\section*{What do the activity-series coefficients of Cl on Ag(100) say about its singularities?}

\textbf{Question.} I model chlorine on Ag(100) as a hard-square lattice gas. Adatoms sit on the square lattice of fourfold hollow sites, with at most one per site and none on nearest-neighbour sites. When I expand the coverage in powers of the activity $z$, the coefficients alternate in sign and grow. Which singularity do they describe, and how do I get its position and exponent from them? Is it the transition to the ordered c$(2\times2)$ layer?

\section*{Answer}

The coefficients describe a singularity at \emph{negative} activity, so it is not the ordering transition. Darboux's theorem turns the growth of the coefficients into a position and an exponent. The five problems below build it up and then apply it to your series.

\textbf{Conventions.} $f_n$ is the coefficient of $z^n$ in $f(z)$. The exponent $a$ is real and not $0,-1,-2,\dots$ The point $r\neq0$ may be negative or complex. Powers and logarithms of $1-z/r$ take the branch on which $(1-z/r)^{-a}=1$ and $\ln(1-z/r)=0$ at $z=0$.

\subsection*{Problem 1: a pure power}

Find the coefficients $p_n(a)$ of $(1-x)^{-a}$ and their form at large $n$.

\textbf{Solution.} The binomial series gives
\begin{equation}
p_n(a)=\frac{a(a+1)\cdots(a+n-1)}{n!}=\frac{\Gamma(n+a)}{\Gamma(a)\,n!}.
\end{equation}
For fixed $c$, Stirling's series reads
\begin{equation}
\ln\Gamma(n+c)=\left(n+c-\tfrac12\right)\ln n-n+\tfrac12\ln 2\pi+\frac{6c^2-6c+1}{12n}+O(n^{-2}).
\end{equation}
Subtract the case $c=1$ from the case $c=a$ and exponentiate:
\begin{equation}
p_n(a)=\frac{n^{a-1}}{\Gamma(a)}\left[1+\frac{a(a-1)}{2n}+O(n^{-2})\right].
\end{equation}
The ratio of neighbouring coefficients needs no expansion:
\begin{equation}
\frac{p_n(a)}{p_{n-1}(a)}=\frac{n+a-1}{n}=1+\frac{a-1}{n}.
\end{equation}

\subsection*{Problem 2: transfer to a general function}

Let
\begin{equation}
f(z)=A\left(1-\frac zr\right)^{-a}+B\left(1-\frac zr\right)^{\delta-a}+g(z),\qquad A\ne0,\quad 0<\delta\le1.
\end{equation}
Here $g$ is analytic for $|z|<|r|$ and $m$ times continuously differentiable on the closed disc, with an integer $m\ge\max(0,2-a)$. Find $f_n$ and $f_n/f_{n-1}$ at large $n$.

\textbf{Solution.} Put $G(\varphi)=g(re^{i\varphi})$. Cauchy's formula, taken to the circle by continuity, and $m$ integrations by parts give
\begin{equation}
r^n g_n=\frac1{2\pi}\int_0^{2\pi}G(\varphi)e^{-in\varphi}\,d\varphi
=\frac{1}{2\pi(in)^m}\int_0^{2\pi}G^{(m)}(\varphi)e^{-in\varphi}\,d\varphi .
\end{equation}
The boundary terms cancel by periodicity. By the Riemann--Lebesgue lemma the last integral tends to zero, so $r^ng_n=o(n^{-m})=o(n^{a-2})$. Problem 1 supplies the other two terms:
\begin{equation}
f_n=\frac{A\,r^{-n}n^{a-1}}{\Gamma(a)}\left[1+\frac{a(a-1)}{2n}+\frac{B}{A}\frac{\Gamma(a)}{\Gamma(a-\delta)}\,n^{-\delta}+o\!\left(\frac1n\right)\right],
\end{equation}
with $1/\Gamma$ read as zero at the poles of $\Gamma$. For $\delta=1$ the $B$ term is $(B/A)(a-1)/n$, of the same order as the correction from the pure power. The leading form of $f$ therefore fixes the leading form of $f_n$, while the $1/n$ correction also needs $B$.

In the ratio, the $n^{-\delta}$ terms at $n$ and $n-1$ differ by $O(n^{-1-\delta})$. Hence
\begin{equation}
\frac{f_n}{f_{n-1}}=\frac1r\left[1+\frac{a-1}{n}+o\!\left(\frac1n\right)\right].
\end{equation}

\subsection*{Problem 3: logarithms and several singularities}

Multiply the power by $\ln^b[1/(1-x)]$ with an integer $b\ge0$. Then let several such singularities share a circle.

\textbf{Solution.} Each derivative with respect to $a$ brings down one logarithm:
\begin{equation}
(1-x)^{-a}\ln^b\frac1{1-x}=\frac{\partial^b}{\partial a^b}(1-x)^{-a}.
\end{equation}
The coefficient is therefore $\partial_a^b p_n(a)$. For $b=1$ it equals $p_n(a)[\psi(n+a)-\psi(a)]$, where $\psi=\Gamma'/\Gamma$. Since $\psi(n+a)=\ln n+O(1/n)$ and the derivatives of $\psi(n+a)$ are $O(1/n)$, the highest power of $\ln n$ arises when every derivative acts on $\Gamma(n+a)$:
\begin{equation}
\partial_a^bp_n(a)=\frac{n^{a-1}(\ln n)^b}{\Gamma(a)}\left[1+O\!\left(\frac1{\ln n}\right)\right]\qquad(b\ge1).
\end{equation}
Taking coefficients is linear. Singular terms with parameters $A_j,r_j,a_j,b_j$ on the circle $|r_j|=\varrho$, plus a remainder that is $m$ times continuously differentiable on the closed disc, give
\begin{equation}
f_n=\sum_j\frac{A_j r_j^{-n}n^{a_j-1}(\ln n)^{b_j}}{\Gamma(a_j)}\,[1+o(1)]+o(\varrho^{-n}n^{-m}).
\end{equation}

\subsection*{Problem 4: the hard-square coefficients}

Let $\rho=\sum_{n\ge1}c_nz^n$ be the fraction of hollow sites that are occupied. Find $c_1,\dots,c_6$ for the infinite lattice.

\textbf{Solution.} Let $Z_N$ be the partition function of $N$ rows, each closed into a ring of 7 sites. In the Mayer expansion, $\ln Z_N$ is a sum over clusters, which are sets of particles linked by exclusion (same site or neighbouring sites). A cluster of up to 6 particles cannot close around the ring, so its weight is that of the infinite lattice. If it spans $h\le6$ rows, it has $N-h+1$ vertical positions for $N=5$ and for $N=6$. The difference counts each cluster once per site of a row:
\begin{equation}
\rho=\frac z7\frac{d}{dz}\left(\ln Z_6-\ln Z_5\right)+O(z^7).
\end{equation}

Group the allowed rows, up to rotation, as: empty, $\{0\}$, $\{0,2\}$, $\{0,3\}$, $\{0,2,4\}$. Counting the rows of each class that may follow a given row gives
\begin{equation}
M=\begin{pmatrix}
1&7z&7z^2&7z^2&7z^3\\
1&6z&5z^2&5z^2&4z^3\\
1&5z&4z^2&3z^2&3z^3\\
1&5z&3z^2&4z^2&2z^3\\
1&4z&3z^2&2z^2&2z^3
\end{pmatrix}.
\end{equation}
$Z_N$ is the first component of $M^N(1,1,1,1,1)^{T}$. Write $Z_N=1+\sum_k\zeta_kz^k$ and $z\,d\ln Z_N/dz=\sum_n s_nz^n$. Comparing powers in $zZ_N'=Z_N\sum_n s_nz^n$ gives
\begin{equation}
s_n=n\zeta_n-\sum_{k=1}^{n-1}s_k\zeta_{n-k}.
\end{equation}
One seventh of the difference between the $s_n$ for $N=6$ and $N=5$ is $c_n$:
\begin{equation}
\begin{array}{c|cccccc}
n&1&2&3&4&5&6\\ \hline
c_n&1&-5&31&-209&1476&-10739
\end{array}
\end{equation}

\subsection*{Problem 5: the singularity behind the Cl series}

Locate the singularity that governs these coefficients and estimate its exponent.

\textbf{Solution.} \emph{Sign.} The interaction is purely repulsive, so Groeneveld's theorem gives $c_n$ the sign $(-1)^{n-1}$ at every order. With $y=-z$,
\begin{equation}
\rho=-\sum_{n\ge1}|c_n|\,y^n .
\end{equation}
By the Vivanti--Pringsheim theorem, a power series with non-negative coefficients and a finite radius of convergence is singular where its circle meets the positive axis. That point is $y>0$, hence $z=r<0$.

\emph{Position and exponent.} Take as a premise that this is the only singularity on its circle and has the form in Problem 2. Put $q_n=c_n/c_{n-1}$ and drop the $o(1/n)$ term. Two successive ratios then determine both unknowns:
\begin{equation}
\frac1r\simeq nq_n-(n-1)q_{n-1},\qquad a\simeq1+n\,(rq_n-1).
\end{equation}

First, a test on a coefficient left out of the fit. Using $q_4$ and $q_5$ alone, the ratio law predicts $c_6\simeq-10738.95$, against the computed $-10739$.

Now use $q_5$ and $q_6$:
\begin{equation}
r\simeq-0.1199,\qquad a\simeq0.232.
\end{equation}
These are finite-order estimates, because the theorem controls the dropped term only as $n\to\infty$. An alternative premise assigns the singularity to the two-dimensional Yang--Lee edge class, for which $a=1/6$. Then $q_6$ alone gives
\begin{equation}
r\simeq\frac{1}{q_6}\left(1+\frac{a-1}{6}\right)=-0.1184.
\end{equation}
The two premises shift $r$ by 1.3 percent, but their exponents are $0.232$ and $1/6$. The good prediction of $c_6$ therefore does not settle the exponent.

The ratio $c_n/c_{n-1}$ is plotted against $1/n$ for $n=2$ to 6, with the ratio law drawn for the two estimates: $r$ and $a$ both taken from $q_5$ and $q_6$, and $a=1/6$ fixed with $r$ taken from $q_6$. Both lines pass through $q_6$ and stay close together down to $1/n=0$, where they reach $1/r\simeq-8.34$ and $-8.45$, respectively. The intercept gives the position of the singularity, and the slope relative to it gives $a-1$.

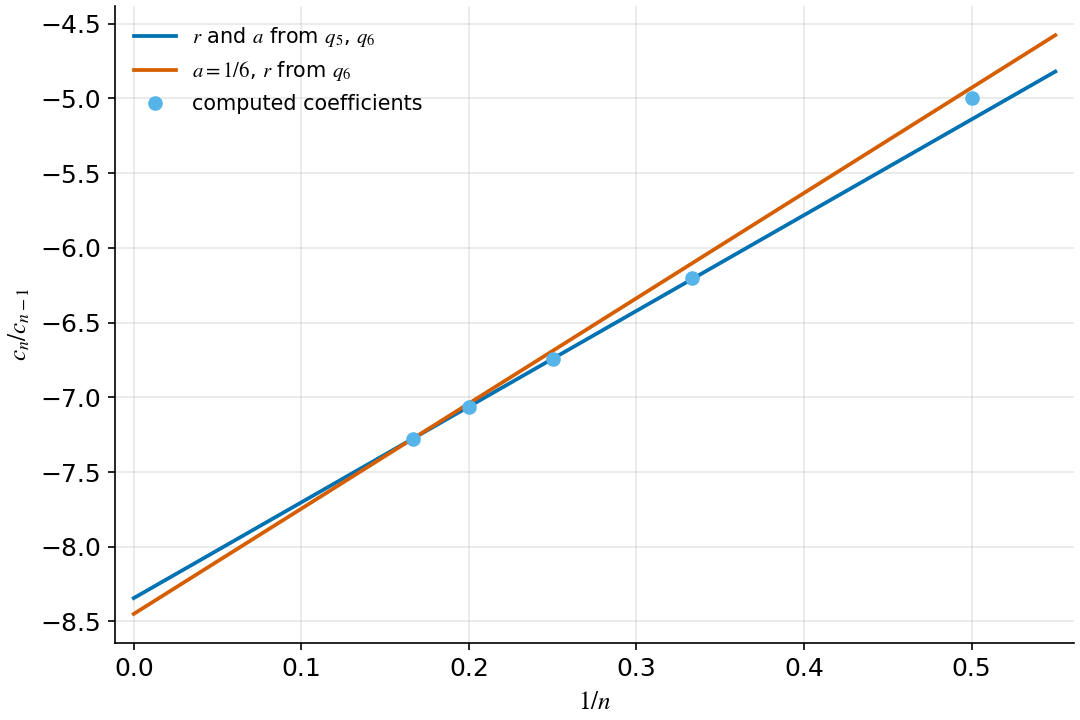

\emph{Meaning for the chlorine layer.} The activity is $z=e^{(\mu-\varepsilon)/k_BT}$, with $\mu$ the chemical potential of chlorine and $\varepsilon$ the free energy of an isolated adatom on its site. It is positive for every real $\mu$, so no chlorine reservoir reaches $z=r$. In this model the alternating growth, $c_n\propto r^{-n}n^{a-1}$ to leading order, marks where the activity series stops converging. It does not give the activity at which the c$(2\times2)$ layer orders.